Dear colleague,

I consider an intrinsic MOSFET without flicker noise or gate leakage, and take its noise to consist of two currents: the thermal noise of the channel at the drain, and the current that the same fluctuations induce in the gate. For the van der Ziel model of these currents I shall find the lowest noise factor that you can reach by choosing the source admittance, calculate the model's noise coefficients for a long channel, and evaluate the result for a model silicon-on-insulator NMOS transistor at 10 GHz.

My conventions are these. Phasors vary as $e^{j\omega t}$ with $\omega>0$, and terminal currents count as positive when they flow into the device. For noise currents $i_a$ and $i_b$ in a narrow band $\Delta f$, the one-sided cross-spectral density is $S_{ab}=\langle i_a i_b^*\rangle/\Delta f$, and $S_a$ stands for $S_{aa}$. Boltzmann's constant is $k$, the device temperature is $T$, and the reference temperature of the source is $T_0$.

The transistor is a linear two-port in common-source connection, biased in saturation. It has a transconductance $g_m$ and a gate-source capacitance $C_{gs}$. It has no gate resistance, no gate-drain capacitance, no source or drain series resistance, no output conductance and no coupling to body or substrate. I treat it quasi-statically: with $\omega_T=g_m/C_{gs}$ I take $\omega\ll\omega_T$ and keep each admittance and each spectral density at its lowest nonvanishing order in $\omega$. For a gate voltage $v_1$, the gate and drain currents are then
\begin{equation}
i_1=j\omega C_{gs}v_1+i_g,\qquad i_2=g_m v_1+i_d,
\label{eq:twoport}
\end{equation}
where $i_g$ and $i_d$ are the noise currents with both ports short-circuited. The model gives them the spectra
\begin{equation}
S_d=4kT\gamma g_{d0},\qquad
S_g=4kT\delta\,\frac{\omega^2C_{gs}^2}{5g_{d0}},\qquad
S_{gd}=c\sqrt{S_gS_d}.
\label{eq:spectra}
\end{equation}
Here $g_{d0}$ is the channel conductance at zero drain bias, $\gamma$ and $\delta$ are positive numbers, and $c=c_r+jc_i$ is the correlation coefficient, with $|c|<1$. In the van der Ziel model $c$ is purely imaginary, as the channel calculation below confirms. I shall carry $c_r$ along for a while so that you can see where this premise enters.

Connect to the gate a source of admittance $Y_s=G_s+jB_s$, with $G_s>0$. By Nyquist's theorem it injects a noise current $i_s$ of density $4kT_0G_s$, which I take to be uncorrelated with the transistor's noise. Kirchhoff's current law at the gate reads $i_s=Y_sv_1+i_1$. Solving it for $v_1$ with Eq.~\eqref{eq:twoport} and inserting the result in the drain current gives
\begin{equation}
i_2=\frac{g_m}{Y_s+j\omega C_{gs}}
\left[i_s-i_g+\frac{Y_s+j\omega C_{gs}}{g_m}\,i_d\right].
\label{eq:output}
\end{equation}
The noise factor $F$ is the total output noise divided by the part due to the source. The prefactor in Eq.~\eqref{eq:output} cancels in this ratio, so that
\begin{equation}
F=1+\frac{\left\langle\left|(Y_s+j\omega C_{gs})\,i_d/g_m-i_g\right|^2\right\rangle}{4kT_0G_s\,\Delta f}.
\label{eq:Fdef}
\end{equation}

To evaluate the average, I split the gate noise into a part proportional to the drain noise and a remainder $i_u$:
\begin{equation}
i_g=\frac{S_{gd}}{S_d}\,i_d+i_u .
\label{eq:split}
\end{equation}
Multiplying by $i_d^*$ and averaging shows that $S_{ud}=0$. The densities of the two parts therefore add, which gives $S_u=S_g-|S_{gd}|^2/S_d=S_g(1-|c|^2)$. It is convenient to define a conductance $A$ and a noise resistance $R_n$ by
\begin{equation}
A=g_m\sqrt{\frac{S_g}{S_d}}
=\frac{g_m}{g_{d0}}\,\omega C_{gs}\sqrt{\frac{\delta}{5\gamma}},\qquad
R_n=\frac{S_d}{4kT_0g_m^2}=\frac{T}{T_0}\,\frac{\gamma g_{d0}}{g_m^2}.
\label{eq:ARn}
\end{equation}
Then $S_{gd}/S_d=cA/g_m$, and the current inside the average in Eq.~\eqref{eq:Fdef} becomes $(Y_s+j\omega C_{gs}-cA)\,i_d/g_m-i_u$. Its two terms are uncorrelated, and $S_u/(4kT_0)=R_nA^2(1-|c|^2)$. Hence
\begin{equation}
F=1+\frac{R_n}{G_s}\left[(G_s-c_rA)^2+(B_s+\omega C_{gs}-c_iA)^2+A^2(1-|c|^2)\right].
\label{eq:F}
\end{equation}

You are free to choose $B_s$ and $G_s$ independently. The susceptance appears in a single square, which vanishes at
\begin{equation}
B_{\mathrm{opt}}=-\omega C_{gs}+c_iA .
\label{eq:Bopt}
\end{equation}
With this choice, expanding the first square and using $|c|^2=c_r^2+c_i^2$ leaves
\begin{equation}
F=1-2c_rR_nA+R_n\left[G_s+\frac{A^2(1-c_i^2)}{G_s}\right].
\label{eq:FG}
\end{equation}
The bracket is the sum of two positive terms whose product does not depend on $G_s$. By the inequality of the arithmetic and geometric means it is smallest when they are equal, that is, at
\begin{equation}
G_{\mathrm{opt}}=A\sqrt{1-c_i^2}.
\label{eq:Gopt}
\end{equation}
Writing the bracket as $2G_{\mathrm{opt}}+(G_s-G_{\mathrm{opt}})^2/G_s$ and restoring the square that contains $B_s$, I obtain for any source
\begin{equation}
F=F_{\min}+\frac{R_n}{G_s}\,|Y_s-Y_{\mathrm{opt}}|^2,\qquad
F_{\min}=1+2R_nA\left(\sqrt{1-c_i^2}-c_r\right),
\label{eq:general}
\end{equation}
with $Y_{\mathrm{opt}}=G_{\mathrm{opt}}+jB_{\mathrm{opt}}$. The term added to $F_{\min}$ is nonnegative, so this is the global minimum over $G_s>0$.

In the product $R_nA$ the conductance $g_{d0}$ cancels. From Eq.~\eqref{eq:ARn},
\begin{equation}
R_nA=\frac{T}{T_0}\,\frac{\omega}{\omega_T}\sqrt{\frac{\gamma\delta}{5}} .
\label{eq:product}
\end{equation}
Now I use the premise $c_r=0$, which makes $c_i^2=|c|^2$, and put the device at the reference temperature, $T=T_0$. Equations~\eqref{eq:general} and \eqref{eq:product} give the result:
\begin{equation}
\boxed{F_{\min}=1+\frac{2}{\sqrt5}\,\frac{\omega}{\omega_T}\sqrt{\gamma\delta\,(1-|c|^2)}}
\label{eq:Fmin}
\end{equation}
It holds for the quasi-static two-port of Eq.~\eqref{eq:twoport}, with the spectra of Eq.~\eqref{eq:spectra} and imaginary $c$. If your device is at another temperature, multiply $F_{\min}-1$ by $T/T_0$ and use the parameters that belong to that temperature.

Three consequences follow. At fixed bias, $F_{\min}-1$ grows in proportion to frequency. At the optimum the two terms in the bracket of Eq.~\eqref{eq:FG} are equal, so half of $F_{\min}-1$ comes from the uncorrelated gate noise $i_u$ and half from the drain noise together with its correlated gate current. Finally, if you drop the induced gate noise by letting $\delta\to0$, then $G_{\mathrm{opt}}\to0$ and $F_{\min}\to1$: in this two-port the gate noise is what keeps the minimum above unity.

To give you values for $\gamma$, $\delta$ and $c$, I need a model of the channel. Take an inversion sheet of length $L$ and width $W$ in a thin silicon film, with constant mobility $\mu$, controlled by a front gate of capacitance $C_{ox}$ per unit area and with no coupling through the buried oxide. Let $\xi=x/L$ run from $0$ at the source to $1$ at the drain. In the gradual-channel approximation the electron charge per unit area is $-C_{ox}u(\xi)$, where $u$ is the gate overdrive minus the local channel potential measured from the source. At the source $u$ equals the overdrive $u_0$, and saturation means $u=0$ at the drain. At zero drain bias $u=u_0$ throughout, so $g_{d0}=\mu C_{ox}Wu_0/L$. The drift current, directed from drain to source, is
\begin{equation}
I=-\mu C_{ox}\frac{W}{L}\,u\frac{du}{d\xi}
=-\frac{g_{d0}}{2u_0}\,\frac{d(u^2)}{d\xi}.
\label{eq:drift}
\end{equation}
In the steady state $I$ is uniform, so $u^2$ is linear in $\xi$ and $u=u_0s$ with $s=\sqrt{1-\xi}$. The drain current is thus $I=\mu C_{ox}Wu_0^2/(2L)$, and the gate charge that balances the channel is $C_0\int_0^1u\,d\xi=\tfrac23C_0u_0$, where $C_0=C_{ox}WL$. Differentiating both with respect to $u_0$ gives
\begin{equation}
g_m=g_{d0},\qquad C_{gs}=\tfrac23C_0,\qquad \omega_T=\frac{3\mu u_0}{2L^2}.
\label{eq:dc}
\end{equation}

I take each slice of the channel to be an independent Nyquist source at temperature $T$. A slice of length $L\,d\xi$ has the conductance $g_{d0}s/d\xi$, so the local noise current $i_n(\xi)$, counted in the direction of $I$, obeys
\begin{equation}
\langle i_n(\xi)\,i_n^*(\xi')\rangle=4kTg_{d0}\,s(\xi)\,\delta_{\mathrm D}(\xi-\xi')\,\Delta f,
\label{eq:local}
\end{equation}
where $\delta_{\mathrm D}$ is Dirac's delta function. Let $w(\xi)$ be the fluctuation of $u^2/(2u_0)$. With the terminal voltages held fixed, $w(0)=w(1)=0$. At lowest order in $\omega$ the current fluctuation is uniform along the channel and equals $i_d$. Adding $i_n$ to Eq.~\eqref{eq:drift}, and then integrating over the channel, gives
\begin{equation}
i_d=-g_{d0}\frac{dw}{d\xi}+i_n(\xi),\qquad i_d=\int_0^1 i_n\,d\xi .
\label{eq:id}
\end{equation}
To first order the fluctuation of $u$ is $w/s$, so the gate charge fluctuates by $q=C_0\int_0^1(w/s)\,d\xi$. Since $1/s=-2\,ds/d\xi$ and $w$ vanishes at both ends, integration by parts turns this into $q=2C_0\int_0^1s\,(dw/d\xi)\,d\xi$. I insert $dw/d\xi$ from Eq.~\eqref{eq:id} and use $\int_0^1s\,d\xi=\tfrac23$ and $2C_0=3C_{gs}$. The current $j\omega q$ into the gate is then
\begin{equation}
i_g=j\,\frac{3\omega C_{gs}}{g_{d0}}\int_0^1\left(s-\tfrac23\right)i_n\,d\xi .
\label{eq:ig}
\end{equation}
Both noise currents are integrals of the same $i_n$ with real weights, and $i_g$ carries an extra factor $j$. Their cross-spectrum is therefore imaginary, which confirms $c_r=0$.

With Eq.~\eqref{eq:local}, the three spectra reduce to integrals of powers of $s$, for which $\int_0^1s^n\,d\xi=2/(n+2)$:
\begin{equation}
\begin{aligned}
S_d&=4kTg_{d0}\int_0^1s\,d\xi=4kT\,\frac{2g_{d0}}{3},\\
S_g&=4kT\,\frac{9\omega^2C_{gs}^2}{g_{d0}}\int_0^1s\left(s-\tfrac23\right)^2d\xi
=4kT\,\frac{4\omega^2C_{gs}^2}{15g_{d0}},\\
S_{gd}&=4kT\,3j\omega C_{gs}\int_0^1s\left(s-\tfrac23\right)d\xi
=4kT\,\frac{j\omega C_{gs}}{6}.
\end{aligned}
\label{eq:moments}
\end{equation}
Comparison with Eq.~\eqref{eq:spectra} yields $\gamma=2/3$, $\delta=4/3$ and $c=j\sqrt{5/32}$, so that $|c|=0.395$. The sign of $c$ belongs to the time dependence and current directions that I fixed at the start. For this channel at $T=T_0$, Eqs.~\eqref{eq:ARn}, \eqref{eq:Bopt}, \eqref{eq:Gopt} and \eqref{eq:Fmin} become
\begin{equation}
F_{\min}=1+\sqrt{\frac35}\,\frac{\omega}{\omega_T},\qquad
Y_{\mathrm{opt}}=\frac34\,\omega C_{gs}\left(\sqrt{\frac35}-j\right),\qquad
R_n=\frac{2}{3g_m}.
\label{eq:long}
\end{equation}
The optimum source is inductive, and it cancels three quarters of the gate susceptance. Because $\omega_T$ does not contain $W$ while $C_{gs}$ is proportional to it, you can scale $Y_{\mathrm{opt}}$ through the width without changing $F_{\min}$.

For the illustration, take a model silicon-on-insulator NMOS transistor with this channel at 10 GHz and $T=T_0=290$ K. I assume the round parameters $L=120$ nm, $W=200~\mu\mathrm{m}$, $C_{ox}=15~\mathrm{fF}/\mu\mathrm{m}^2$, $\mu=300~\mathrm{cm}^2/(\mathrm{V\,s})$ and $u_0=0.2$ V, so the figures that follow are the model's. The drain current is 15 mA, and Eq.~\eqref{eq:dc} gives $g_m=150$ mS, $C_{gs}=240$ fF and $\omega_T/2\pi=99.5$ GHz. The ratio $\omega/\omega_T$ is 0.101, and Eq.~\eqref{eq:Fmin} gives
\begin{equation}
F_{\min}=1.078,\qquad 10\log_{10}F_{\min}=0.33~\mathrm{dB}.
\label{eq:number}
\end{equation}
To reach this minimum you need $G_{\mathrm{opt}}=8.76$ mS and $B_{\mathrm{opt}}=-11.3$ mS, which is a source resistance of 42.8~$\Omega$ in series with a lossless inductance of 0.880 nH. The noise resistance is $R_n=4.44~\Omega$. If you drive the gate directly from a resistive source of 50~$\Omega$ instead, Eq.~\eqref{eq:general} gives $F=1.134$, a noise figure of 0.55 dB, which lies 0.22 dB above the minimum.

A purely resistive source is noisier than one tuned to $B_s=B_{\mathrm{opt}}$ at every $G_s$, as you can see where I plot the noise figure from Eq.~\eqref{eq:general} against $1/G_s$ for this transistor at 10 GHz and $T=T_0$. The tuned source reaches $F_{\min}$ at $1/G_{\mathrm{opt}}=114~\Omega$. The resistive source does best at $1/|Y_{\mathrm{opt}}|=69.9~\Omega$, where it still gives 0.52 dB, so without the inductance you gain little by departing from 50 $\Omega$.

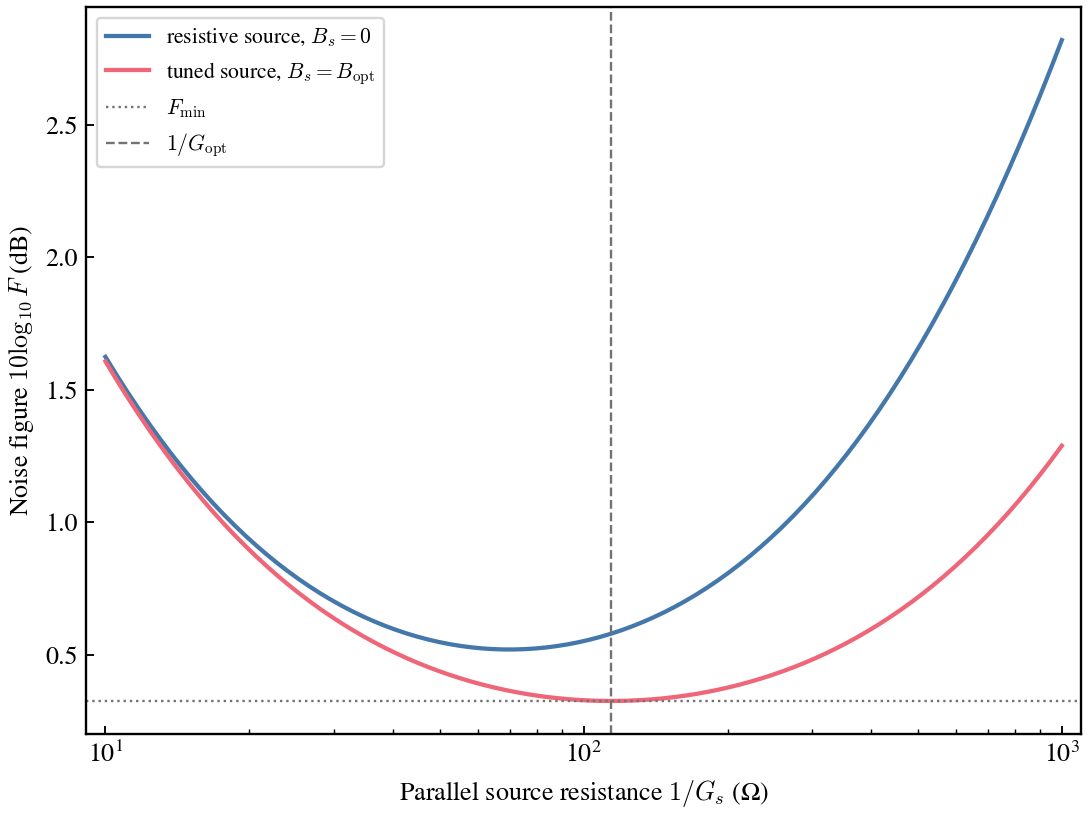

Yours sincerely,

Your colleague in theory